\section{Position and width of the pH adsorption edge}

A dissolved metal ion that binds to an oxide surface by giving up protons passes from the solution to the surface as the pH rises. The adsorbed fraction as a function of pH is the adsorption edge. Its position and its width follow from one equilibrium condition and two mole balances. They determine how much of a trace metal in a cleaning solution stays dissolved and how much is carried by suspended oxide particles.

\subsection{Premises and conventions}

Let ${\equiv}\mathrm{SOH}$ be a surface site that binds at most one metal ion $\mathrm{M}^{z+}$. Binding releases $n$ protons, with $n$ a positive integer:
\begin{equation}
{\equiv}\mathrm{SOH}+\mathrm{M}^{z+}+(n-1)\,\mathrm{H_2O}
\;\rightleftharpoons\;
{\equiv}\mathrm{SOM(OH)}_{n-1}^{(z-n)+}+n\,\mathrm{H}^+ .
\label{eq:reaction}
\end{equation}
Both sides carry the charge $z$, and both contain $2n-1$ hydrogen atoms and $n$ oxygen atoms. For $n=1$ the proton comes from the site. For $n=2$ a second proton comes from a water molecule that is bound as hydroxide.

All concentrations, including those of surface species, are amounts per volume of suspension, and the volume of the solid is neglected. Write $S$ for the concentration of free sites, $X$ for that of occupied sites and $M$ for that of the dissolved ion. The standard concentration is $c^\circ=1\ \mathrm{mol\,L^{-1}}$. The pH is defined on the concentration scale,
\begin{equation}
h=\frac{[\mathrm{H}^+]}{c^\circ},\qquad \mathrm{pH}=-\log_{10}h ,
\label{eq:ph}
\end{equation}
and refers to the equilibrated suspension, so that the protons released in reaction \eqref{eq:reaction} are already counted in $h$.

The derivation uses the following premises.
\begin{enumerate}
\item Reaction \eqref{eq:reaction} is at equilibrium at constant temperature and pressure.
\item The ionic medium is fixed. The activity coefficients $\gamma_{\mathrm M}$ and $\gamma_{\mathrm H}$ of the dissolved ions and the chemical potential of water are therefore taken as constants.
\item The sites are equivalent and independent. The standard chemical potentials of free and occupied sites depend neither on pH nor on coverage.
\item The metal is present in two forms, the dissolved ion and the surface complex of reaction \eqref{eq:reaction}.
\item Each site is either free, in the form ${\equiv}\mathrm{SOH}$, or occupied by the metal.
\item The total site concentration $S_{\mathrm T}$ is in large excess over the total metal concentration $M_{\mathrm T}$. This premise enters at a marked step, and its effect is calculated afterwards.
\end{enumerate}

\subsection{The equilibrium condition}

At equilibrium the chemical potentials on the two sides of reaction \eqref{eq:reaction} balance:
\begin{equation}
\mu_X+n\mu_{\mathrm H}=\mu_S+\mu_{\mathrm M}+(n-1)\mu_{\mathrm w}.
\label{eq:balance}
\end{equation}
For the dissolved ions,
\begin{equation}
\mu_{\mathrm M}=\mu_{\mathrm M}^\circ+RT\ln\frac{\gamma_{\mathrm M}M}{c^\circ},
\qquad
\mu_{\mathrm H}=\mu_{\mathrm H}^\circ+RT\ln(\gamma_{\mathrm H}h).
\label{eq:musol}
\end{equation}
Independent, equivalent sites form an ideal mixture of free and occupied sites, with mole fractions $S/S_{\mathrm T}$ and $X/S_{\mathrm T}$. Hence
\begin{equation}
\mu_X-\mu_S=\mu_X^\circ-\mu_S^\circ+RT\ln\frac{X}{S},
\label{eq:musurf}
\end{equation}
where the common denominator $S_{\mathrm T}$ has cancelled. Define
\begin{equation}
\Delta G^\circ=\mu_X^\circ+n\mu_{\mathrm H}^\circ-\mu_S^\circ-\mu_{\mathrm M}^\circ-(n-1)\mu_{\mathrm w}.
\end{equation}
Inserting \eqref{eq:musol} and \eqref{eq:musurf} into \eqref{eq:balance} and dividing by $RT$ gives
\begin{equation}
\ln\left[\frac{X}{S}\,\frac{(\gamma_{\mathrm H}h)^n}{\gamma_{\mathrm M}M/c^\circ}\right]
=-\frac{\Delta G^\circ}{RT}.
\end{equation}
The constant activity coefficients are moved to the right-hand side and absorbed in a conditional equilibrium constant:
\begin{equation}
K=\frac{X}{S}\,\frac{h^n}{M/c^\circ},
\qquad
K=\frac{\gamma_{\mathrm M}}{\gamma_{\mathrm H}^{\,n}}\,
\exp\left(-\frac{\Delta G^\circ}{RT}\right).
\label{eq:K}
\end{equation}
The constant $K$ is dimensionless and, by the premises, has the same value at every point of the edge.

\subsection{From mole balances to the adsorbed fraction}

The mole balances for metal and sites are
\begin{equation}
M_{\mathrm T}=M+X,\qquad S_{\mathrm T}=S+X .
\label{eq:moles}
\end{equation}
The adsorbed fraction is $f=X/M_{\mathrm T}$. The first balance gives $M=(1-f)M_{\mathrm T}$, so
\begin{equation}
\frac{f}{1-f}=\frac{X}{M}=\frac{K}{h^n}\,\frac{S}{c^\circ},
\label{eq:odds}
\end{equation}
where the last step is \eqref{eq:K} solved for $X/M$. The second balance gives $S=S_{\mathrm T}-fM_{\mathrm T}$. With the dimensionless quantities
\begin{equation}
\sigma=\frac{S_{\mathrm T}}{c^\circ},\qquad r=\frac{M_{\mathrm T}}{S_{\mathrm T}},
\end{equation}
equation \eqref{eq:odds} becomes
\begin{equation}
\frac{f}{1-f}=\frac{K\sigma}{h^n}\,(1-rf).
\label{eq:full}
\end{equation}

The excess of sites enters here. Because $0\le f\le1$, the factor $1-rf$ lies between $1-r$ and $1$. It tends to $1$ uniformly along the edge as $r\to0$, and in this limit
\begin{equation}
\boxed{\;\frac{f}{1-f}=\frac{K\sigma}{h^n}\;}
\label{eq:excess}
\end{equation}
The total metal concentration has dropped out: in the excess limit the adsorbed fraction does not depend on how much trace metal is present.

\subsection{Position of the edge}

Taking the decimal logarithm of \eqref{eq:excess} and using $-\log_{10}h=\mathrm{pH}$ gives a straight line,
\begin{equation}
\log_{10}\frac{f}{1-f}=\log_{10}(K\sigma)+n\,\mathrm{pH}.
\label{eq:line}
\end{equation}
Let $\mathrm{pH}_f$ denote the pH at which the adsorbed fraction equals $f$. For $0<f<1$,
\begin{equation}
\mathrm{pH}_f=\frac1n\left[\log_{10}\frac{f}{1-f}-\log_{10}(K\sigma)\right].
\label{eq:phf}
\end{equation}
At $f=1/2$ the first logarithm vanishes. The midpoint of the edge, written $\mathrm{pH}_{50}$, is therefore
\begin{equation}
\boxed{\;\mathrm{pH}_{50}=-\frac1n\log_{10}(K\sigma)
=-\frac1n\log_{10}\frac{KS_{\mathrm T}}{c^\circ}\;}
\label{eq:ph50}
\end{equation}

Replacing $\log_{10}(K\sigma)$ in \eqref{eq:line} by $-n\,\mathrm{pH}_{50}$ and solving for $f$ yields the curve
\begin{equation}
f=\frac{1}{1+10^{-n(\mathrm{pH}-\mathrm{pH}_{50})}} .
\label{eq:logistic}
\end{equation}
Changing the sign of $\mathrm{pH}-\mathrm{pH}_{50}$ changes $f$ into $1-f$, so the edge is symmetric about its midpoint. Differentiation gives
\begin{equation}
\frac{df}{d\,\mathrm{pH}}=n\ln(10)\,f(1-f).
\label{eq:slope}
\end{equation}
The right-hand side is positive for $0<f<1$, so $f$ rises monotonically with pH. Since $f(1-f)=\frac14-(f-\frac12)^2$, the slope is greatest at the midpoint, where it equals $n\ln(10)/4$.

Equation \eqref{eq:ph50} also gives the response to the amount of solid. At constant $K$ and $n$,
\begin{equation}
\frac{d\,\mathrm{pH}_{50}}{d\log_{10}S_{\mathrm T}}=-\frac1n .
\label{eq:loading}
\end{equation}
More sites per volume move the edge to lower pH. A tenfold increase moves it by $1/n$ units.

\subsection{Width of the edge}

Define the width $W$ as the pH interval over which $f$ rises from $1/10$ to $9/10$. At these two points the ratio $f/(1-f)$ is $1/9$ and $9$. Subtracting the two values of \eqref{eq:phf} cancels $\log_{10}(K\sigma)$:
\begin{equation}
\boxed{\;W=\frac1n\left(\log_{10}9-\log_{10}\frac19\right)
=\frac{2\log_{10}9}{n}\approx\frac{1.91}{n}\;}
\label{eq:width}
\end{equation}
The width depends on the number of released protons and on neither $K$ nor $S_{\mathrm T}$. A stronger bond or a higher particle loading shifts the edge without changing its shape.

Equations \eqref{eq:loading} and \eqref{eq:width} contain the same $n$. Eliminating it gives a relation between two separately measurable quantities,
\begin{equation}
W=-2\log_{10}(9)\,\frac{d\,\mathrm{pH}_{50}}{d\log_{10}S_{\mathrm T}} .
\label{eq:consistency}
\end{equation}
A set of edges that violates \eqref{eq:consistency} is inconsistent with at least one of the premises.

\subsection{Effect of a finite metal-to-site ratio}

The excess premise can now be relaxed while the others are kept. Let $0<r\le1$ and abbreviate $a=K\sigma/h^n$. Multiplying \eqref{eq:full} by $1-f$ and collecting powers of $f$ gives
\begin{equation}
a r f^2-\left[1+a(1+r)\right]f+a=0 .
\label{eq:quadratic}
\end{equation}
The left-hand side equals $a>0$ at $f=0$ and $-1$ at $f=1$. Its leading coefficient is positive, so it is positive again at sufficiently large $f$. One root therefore lies between 0 and 1 and the other lies above 1. The physical solution is the smaller root,
\begin{equation}
f=\frac{2a}{1+a(1+r)+\sqrt{\left[1+a(1+r)\right]^2-4a^2r}} .
\label{eq:root}
\end{equation}
For $r\to0$ it becomes $a/(1+a)$, which is \eqref{eq:excess} solved for $f$.

The position and width can be found without this root, because \eqref{eq:full} can be solved directly for the pH at a chosen $f$:
\begin{equation}
\mathrm{pH}_f=\frac1n\left[\log_{10}\frac{f}{1-f}-\log_{10}(K\sigma)-\log_{10}(1-rf)\right].
\label{eq:phfr}
\end{equation}
Compared with \eqref{eq:phf}, the midpoint is displaced by
\begin{equation}
\delta\,\mathrm{pH}_{50}=-\frac1n\log_{10}\left(1-\frac r2\right),
\label{eq:shift}
\end{equation}
and the difference of \eqref{eq:phfr} between $f=9/10$ and $f=1/10$ exceeds \eqref{eq:width} by
\begin{equation}
\delta W=\frac1n\log_{10}\frac{1-r/10}{1-9r/10}.
\label{eq:dwidth}
\end{equation}
Both corrections are positive. Occupied sites are no longer available, so a higher pH is needed to reach a given $f$, and the displacement grows with $f$. To first order in $r$, the expansion $\ln(1-x)=-x+\dots$ gives
\begin{equation}
\delta\,\mathrm{pH}_{50}\approx\frac{r}{2n\ln10},\qquad
\delta W\approx\frac{4r}{5n\ln10}.
\end{equation}
These expressions turn the phrase ``large excess'' into a criterion: $r$ must be small enough for both corrections to lie below the required pH resolution.

\subsection{Consequences for cleaning and rinsing}

Suppose that at most a fraction $\varepsilon$ of the metal may remain on the particles, with $0<\varepsilon<1$. Because $f$ increases with pH, the condition $f\le\varepsilon$ is equivalent to $\mathrm{pH}\le\mathrm{pH}_\varepsilon$. In the excess limit, \eqref{eq:phf} and \eqref{eq:ph50} give
\begin{equation}
\mathrm{pH}\le\mathrm{pH}_{50}-\frac1n\log_{10}\frac{1-\varepsilon}{\varepsilon}.
\label{eq:clean}
\end{equation}

Now let the suspension be diluted by a factor $D>1$ with a solution of the same ionic medium, free of metal and particles, and let it equilibrate again. Both $S_{\mathrm T}$ and $M_{\mathrm T}$ are divided by $D$, so $r$ is unchanged. The replacement $\sigma\to\sigma/D$ in \eqref{eq:phfr} displaces every point of the edge by the same amount,
\begin{equation}
\mathrm{pH}_f\;\to\;\mathrm{pH}_f+\frac1n\log_{10}D .
\label{eq:dilution}
\end{equation}
If the final pH equals the initial pH, $f$ falls: dilution at constant pH releases metal from the particles.

\subsection{Numerical illustration: zinc on alumina particles}

Consider a model cleaning solution that contains suspended alumina particles and a trace of $\mathrm{Zn}^{2+}$. The particle loading is 1 kg\,m$^{-3}$ and the total zinc concentration is 0.001 mol\,m$^{-3}$. The following parameters are assumed: a specific surface area of 100 m$^2$\,g$^{-1}$, a density of 2 binding sites per nm$^2$, $n=2$ released protons and $\log_{10}K=-9$. The model reaction is
\begin{equation}
{\equiv}\mathrm{AlOH}+\mathrm{Zn}^{2+}+\mathrm{H_2O}
\;\rightleftharpoons\;
{\equiv}\mathrm{AlOZnOH}+2\,\mathrm{H}^+ .
\end{equation}
The results are those of this model.

With loading $\rho$, specific area $A$ and site density $N_{\mathrm s}$, the site concentration is
\begin{equation}
S_{\mathrm T}=\frac{\rho A N_{\mathrm s}}{N_{\mathrm A}} ,
\end{equation}
which gives 0.332 mol\,m$^{-3}$. Since $c^\circ$ is 1000 mol\,m$^{-3}$, $\log_{10}\sigma=-3.48$. Equation \eqref{eq:ph50} then yields
\begin{equation}
\mathrm{pH}_{50}=-\frac{(-9)+(-3.48)}{2}=6.24.
\end{equation}
The width from \eqref{eq:width} is $W=0.95$. The adsorbed fraction rises from $1/10$ at pH 5.76 to $9/10$ at pH 6.72.

The metal-to-site ratio is $r=0.0030$. Equations \eqref{eq:shift} and \eqref{eq:dwidth} give corrections of 0.00033 to the midpoint and 0.00052 to the width. Both are smaller than one hundredth of a pH unit, so the excess limit suffices at the two decimals quoted.

At pH 5, equation \eqref{eq:logistic} places 0.33 percent of the zinc on the particles. At pH 7 the adsorbed share is 97.1 percent. To keep the adsorbed fraction at or below $\varepsilon=1/100$, condition \eqref{eq:clean} requires a pH of at most 5.24. If the suspension at pH 7 is instead diluted by a factor of 10 at constant pH, the midpoint moves to 6.74 and the adsorbed share falls to 76.9 percent.

The adsorbed fraction $f$ of zinc in the excess limit is plotted against pH for the original suspension, with a loading of 1 kg\,m$^{-3}$, and after dilution by a factor of 10; $n=2$ and $\log_{10}K=-9$ are held fixed. Dilution shifts the whole edge to higher pH without changing its shape. At the marked pH of 7, the drop from the first curve to the second is the share of zinc released from the particles.

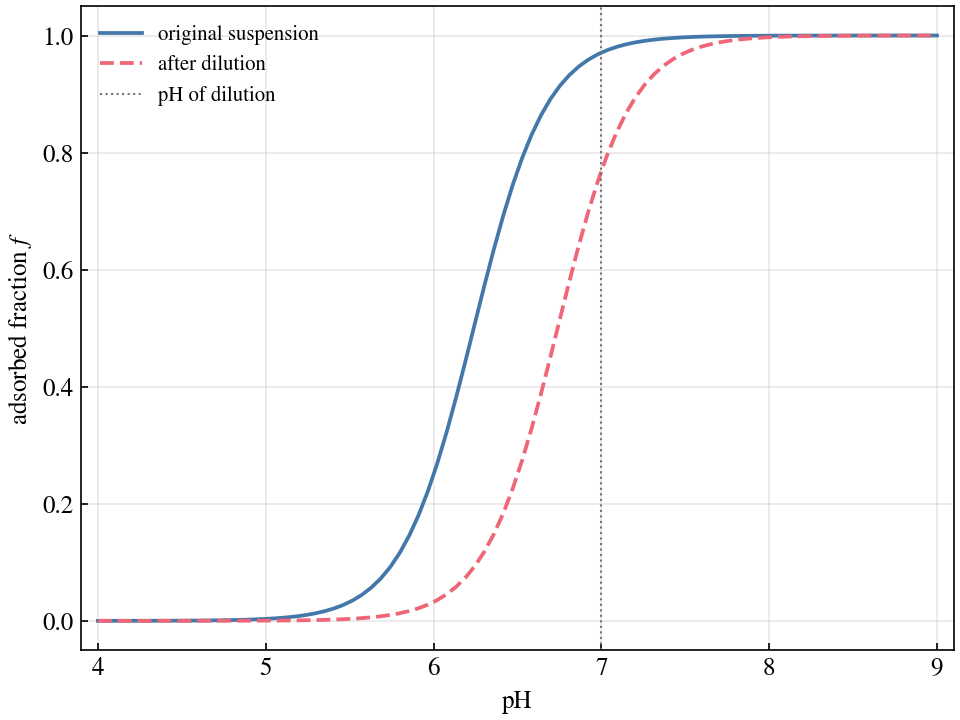

